# Why does copper touching ruthenium dissolve more slowly than the catchment argument says?

**Question**

A copper line is being polished while it touches a ruthenium liner, and the slurry wets both metals. The exposed copper area is $A_a$ and the exposed ruthenium area is $A_c$. At the same potential, ruthenium reduces the oxidiser $k$ times as fast per unit area as copper does.

My first attempt was a catchment argument. Each piece of surface collects its share of cathodic current, and copper has to supply all of it by dissolving. That gives an enhancement of $1+kA_c/A_a$. A colleague says that this quantity has to be raised to the power $b_c/(b_a+b_c)$, where $b_a$ and $b_c$ are the Tafel slopes. Where does the exponent come from, when is my linear law right, and what does the difference mean for the recess of a line?

---

**Answer**

The exponent comes from the shift in potential on contact. Extra cathode area makes the copper potential more positive. This speeds up dissolution, but it also slows the reduction reaction on every part of the surface. The catchment argument leaves out the second effect. It becomes right when the reduction current does not depend on potential.

## Premises and conventions

Let $E$ be the potential of the metal against a fixed reference electrode in the slurry. All current densities below are positive magnitudes, and the direction of each current is put in by hand. The premises are:

1. **One potential.** The joined metals have negligible resistance, and so does the slurry between them. Both surfaces therefore sit at the same $E$.
2. **Copper dissolution** follows a Tafel law, with its reverse reaction neglected:
$$i_a(E)=P\,e^{E/b_a}.$$
3. **Oxidiser reduction on copper** also follows a Tafel law, with its reverse reaction neglected:
$$i_c(E)=Q\,e^{-E/b_c}.$$
4. **Ruthenium** reduces the oxidiser at current density $k\,i_c(E)$, with $k$ independent of $E$. Its own dissolution is neglected.
5. **Nothing else changes on contact.** $P$, $Q$, $b_a$ and $b_c$ keep their values, there are no other reactions, and no current is supplied from outside.

Here $b_a$ and $b_c$ are positive and denote the potential change per factor $e$ in current. The slopes per decade are $B_a=b_a\ln 10$ and $B_c=b_c\ln 10$. The common factor cancels in $b_c/(b_a+b_c)$, so either kind of slope may be used in the exponent.

## Step 1: copper alone

Dissolution leaves electrons in the metal and reduction removes them. In the steady state the two rates balance. For isolated copper both reactions use the same area, so the balance at the potential $E_0$ is

$$P\,e^{E_0/b_a}=Q\,e^{-E_0/b_c}.$$

Taking logarithms gives

$$E_0\left(\frac1{b_a}+\frac1{b_c}\right)=\ln\frac QP,
\qquad
E_0=\frac{b_ab_c}{b_a+b_c}\,\ln\frac QP .$$

Inserting this into the dissolution law gives the isolated dissolution current density:

$$i_0=P\left(\frac QP\right)^{b_c/(b_a+b_c)}
=P^{\,b_a/(b_a+b_c)}\,Q^{\,b_c/(b_a+b_c)} .$$

The exponent is already visible. If the cathodic prefactor $Q$ is multiplied by some number, $i_0$ is multiplied by that number to the power $b_c/(b_a+b_c)$.

## Step 2: charge balance after contact

Now copper dissolves on area $A_a$, while reduction takes place on both metals. At the new steady potential $E_1$,

$$A_a\,i_a(E_1)=A_a\,i_c(E_1)+A_c\,k\,i_c(E_1).$$

Dividing by $A_a$ and defining

$$s=1+k\,\frac{A_c}{A_a}$$

gives

$$i_a(E_1)=s\,i_c(E_1).$$

This equation has one solution. The ratio $i_a/i_c$ increases steadily with $E$ and runs from zero to infinity, so it takes the value $s$ once.

The solution is also stable. Let the joined metals have a positive interfacial capacitance $C$. Because dissolution leaves electrons behind,

$$C\,\frac{dE}{dt}=-A_a\left[i_a(E)-s\,i_c(E)\right].$$

Above $E_1$ the bracket is positive and $E$ falls. Below $E_1$ it is negative and $E$ rises. The potential therefore settles at $E_1$ from either side.

## Step 3: the potential shift and the power law

Write $\Delta E=E_1-E_0$. Since $i_a(E_0)=i_c(E_0)=i_0$, the two Tafel laws become

$$i_a(E_1)=i_0\,e^{\Delta E/b_a},
\qquad
i_c(E_1)=i_0\,e^{-\Delta E/b_c}.$$

Put these into the balance and cancel $i_0$:

$$e^{\Delta E/b_a}=s\,e^{-\Delta E/b_c}
\quad\Longrightarrow\quad
\Delta E=\frac{b_ab_c}{b_a+b_c}\,\ln s .$$

Because $s>1$, the copper potential moves in the positive direction. The dissolution enhancement is

$$\frac{i_a(E_1)}{i_0}=e^{\Delta E/b_a}
=\exp\left(\frac{b_c}{b_a+b_c}\ln s\right),$$

and therefore

$$\boxed{\;\frac{i_a(E_1)}{i_0}=\left[1+k\,\frac{A_c}{A_a}\right]^{n},
\qquad n=\frac{b_c}{b_a+b_c}\;}$$

Both slopes are positive and finite, so $0<n<1$. Together with $s>1$ this gives $1<s^n<s$. Contact raises the dissolution rate, but by less than the catchment argument says.

## Where the catchment argument overcounts current

After contact, the reduction current density on copper is

$$i_c(E_1)=i_0\,e^{-\Delta E/b_c}=i_0\,s^{-b_a/(b_a+b_c)}=i_0\,s^{\,n-1}.$$

This is below $i_0$. The ruthenium current density is $k$ times this reduced value, not $k\,i_0$. Adding both contributions per unit copper area gives

$$i_0\,s^{n-1}+k\,\frac{A_c}{A_a}\,i_0\,s^{n-1}=i_0\,s^{n-1}\,s=i_0\,s^n,$$

which is the dissolution current density again. The catchment argument uses the correct sum of areas, but keeps the reduction current density at its value before contact.

The fraction of the electrons that crosses the junction to ruthenium is

$$f=\frac{k A_c}{A_a+kA_c}=\frac{s-1}{s}.$$

It does not contain the Tafel slopes, because both metals reduce the oxidiser at the same potential and with the same slope.

The total dissolution current has a compact form too:

$$I=A_a\,i_0\,s^n=i_0\,A_a^{\,1-n}\,(A_a+kA_c)^{\,n}.$$

It is $i_0$ times a weighted geometric mean of two areas: the area that dissolves, and the effective area that reduces the oxidiser. The weights are $1-n$ and $n$.

## When the linear law is right

Let $b_c\to\infty$ while $b_a$, $i_0$, $k$ and the areas stay fixed. Then

$$n=\frac{1}{1+b_a/b_c}\to1,
\qquad
\frac{i_a(E_1)}{i_0}\to1+k\,\frac{A_c}{A_a}.$$

To see why this limit describes a diffusion-limited cathode, let the reduction be first order in oxidiser. Denote its concentration by $c_s$ at the surface and $c_b$ in the bulk. Let $i_k(E)=Q\,e^{-E/b_c}$ now be the current density that copper would carry if $c_s=c_b$, and let $i_L$ be the limiting current density for transport across a fixed diffusion layer. Reaction and transport carry the same current:

$$i_c=i_k\,\frac{c_s}{c_b}=i_L\left(1-\frac{c_s}{c_b}\right).$$

Solving for $c_s/c_b=i_L/(i_k+i_L)$ gives

$$i_c=\frac{i_k\,i_L}{i_k+i_L}.$$

The slope that matters is the local one, defined by $1/\beta_c=-d\ln i_c/dE$. Since $d\ln i_k/dE=-1/b_c$,

$$\frac1{\beta_c}=\frac1{b_c}\,\frac{i_L}{i_k+i_L},
\qquad
\beta_c=b_c\left(1+\frac{i_k}{i_L}\right).$$

When $i_k/i_L\to\infty$, the local slope goes to infinity and $i_c\to i_L$.

The linear law also follows directly in this limit. If copper reduces oxidiser at $i_L$ and ruthenium at $k\,i_L$, both independent of potential, then

$$A_a\,i_a=i_L\,(A_a+kA_c),\qquad i_0=i_L,$$

so $i_a/i_0=1+kA_c/A_a$. Here $k$ is the ratio of the two limiting current densities. It equals 1 if both surfaces receive the same limiting flux per unit area and transfer the same number of electrons per oxidiser molecule.

There is a condition on the potential. Contact makes $E$ more positive, which lowers $i_k$. The cathode must therefore still be diffusion-limited at $E_1$, not merely at $E_0$.

## Between the two limits

Suppose that reaction and transport both matter, and that the kinetic and limiting current densities of ruthenium are both $k$ times those of copper. The reduction current density on ruthenium is then $k$ times that on copper at each potential. The balance is again $i_a=s\,i_c$, or

$$\ln s=\ln i_a(E)-\ln i_c(E).$$

Differentiate along the solution as $s$ is increased:

$$d\ln s=\left(\frac1{b_a}+\frac1{\beta_c}\right)dE,
\qquad
d\ln i_a=\frac{dE}{b_a}.$$

Dividing the second relation by the first gives a local exponent:

$$m=\frac{d\ln i_a}{d\ln s}=\frac{\beta_c}{b_a+\beta_c}.$$

For finite $i_k/i_L>0$ the slope $\beta_c$ is finite and larger than $b_c$, so $n<m<1$. Integrating $m$ over $\ln s$, starting from isolated copper at $s=1$, gives

$$s^n<\frac{i_a(E_1)}{i_0}<s .$$

Here $i_0$ is the isolated rate under the same mixed control. The power law and the linear law are thus lower and upper bounds for this cathode model.

## From current to recess in a line array

Consider long parallel copper lines of width $w$ and pitch $p$. Copper has just been cleared from the field, and ruthenium covers all the surface between the lines. Treat the surface as flat. Per unit length of line,

$$\frac{A_c}{A_a}=\frac{p-w}{w},
\qquad
s=1+k\,\frac{p-w}{w}.$$

By Faraday's law, the dissolution rate as a thickness per time is $v=i_aV_m/(zF)$, where $V_m$ is the molar volume of copper, $z$ the charge number of the dissolved ion and $F$ the Faraday constant. With $V_m$ and $z$ unchanged by contact, the isolated rate $v_0$ is multiplied by the same factor as the current density. The depth dissolved in a time $t$ is

$$d=v_0\,t\,s^n .$$

This is the chemical contribution alone. Mechanical removal is left out, and the exposed areas are held constant during $t$.

## Numerical illustration: copper line and ruthenium liner

Take a model array with $w$ = 20 nm and $p$ = 100 nm, exposed to the slurry for $t$ = 30 s after the copper has cleared. The electrochemical parameters are assumed:

- anodic slope $B_a$ = 60 mV per decade
- cathodic slope $B_c$ = 120 mV per decade
- activity ratio $k$ = 5
- isolated copper dissolution rate $v_0$ = 0.01 nm/s

The results therefore belong to this model, not to a particular slurry.

The area ratio is $A_c/A_a$ = 4, which gives $s$ = 21. The exponent is $n$ = 0.667. The potential shift, written with slopes per decade, is

$$\Delta E=\frac{B_aB_c}{B_a+B_c}\,\log_{10}s,$$

which gives 52.9 mV. The rates and depths follow:

| Case | Enhancement | Rate (nm/s) | Dissolved depth (nm) |
|---|---:|---:|---:|
| Isolated copper | 1 | 0.01 | 0.300 |
| Contact, Tafel cathode | 7.61 | 0.0761 | 2.28 |
| Contact, catchment argument with the same $k$ | 21 | 0.210 | 6.30 |
| Contact, diffusion-limited cathode | 5 | 0.0500 | 1.50 |

The last row uses the same $v_0$. Both surfaces are assumed there to receive the same limiting flux per unit area and to transfer the same number of electrons per oxidiser molecule, so the ratio of limiting current densities, 1, takes the place of the activity ratio.

With the Tafel cathode, 95.2 % of the electrons released by copper cross to ruthenium; with the diffusion-limited cathode, 80 % do. With the Tafel cathode, the reduction current density on each metal falls to 0.362 of its value at $E_0$. Multiplying the catchment factor 21 by this reduction gives the enhancement 7.61. For this model line, contact with the liner deepens the dissolved recess from 0.300 nm to 2.28 nm, whereas the catchment argument with the same $k$ would give 6.30 nm. With the diffusion-limited cathode the recess is 1.50 nm.

The gap between the catchment argument and the Tafel cathode widens as the pitch grows, because the dissolved depth rises as $s$ in the first and only as $s^n$ in the second. The depths are plotted against $p$ at fixed $w$ = 20 nm, $t$ = 30 s and $v_0$ = 0.01 nm/s, with the slopes $B_a$ = 60 mV and $B_c$ = 120 mV per decade and $k$ = 5 for the Tafel cathode. The curve for the diffusion-limited cathode, where the ratio of limiting current densities is 1, is a straight line that starts from the same isolated depth at $p=w$ and then stays below the Tafel curve over the plotted range.

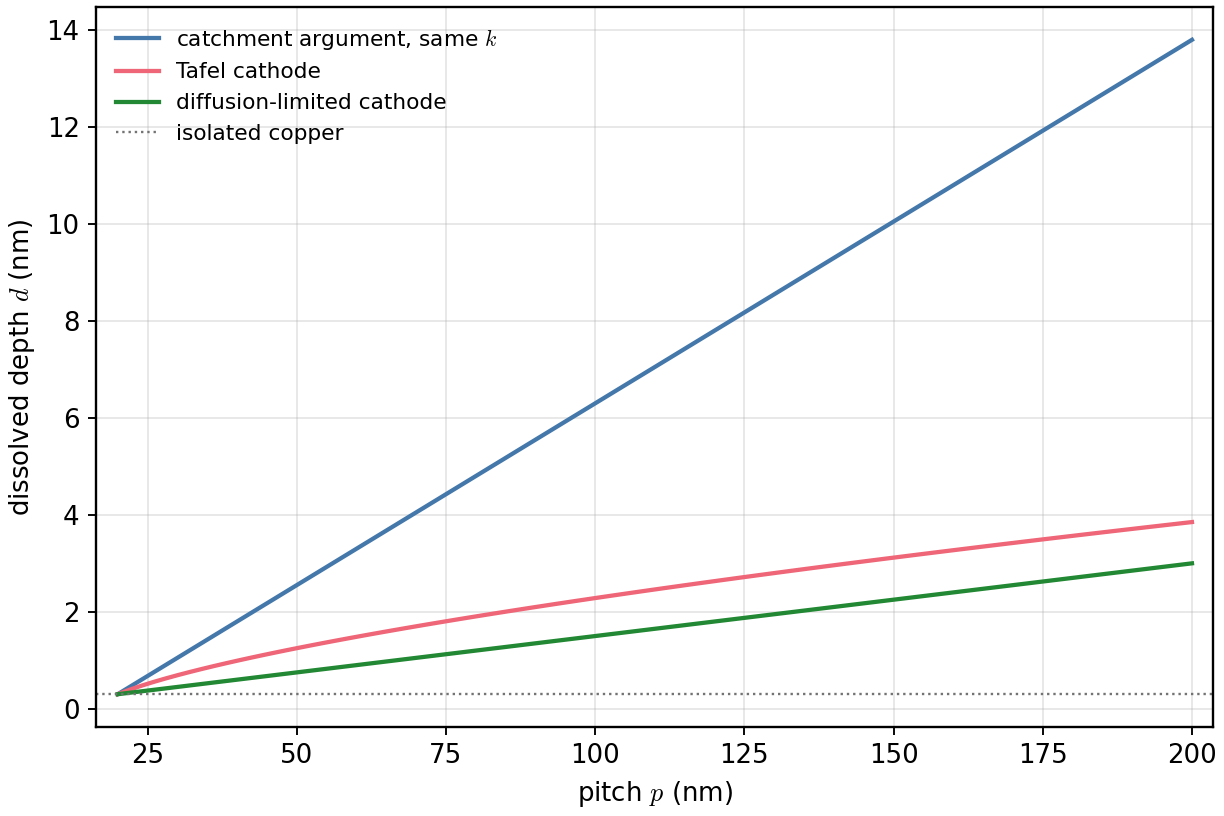

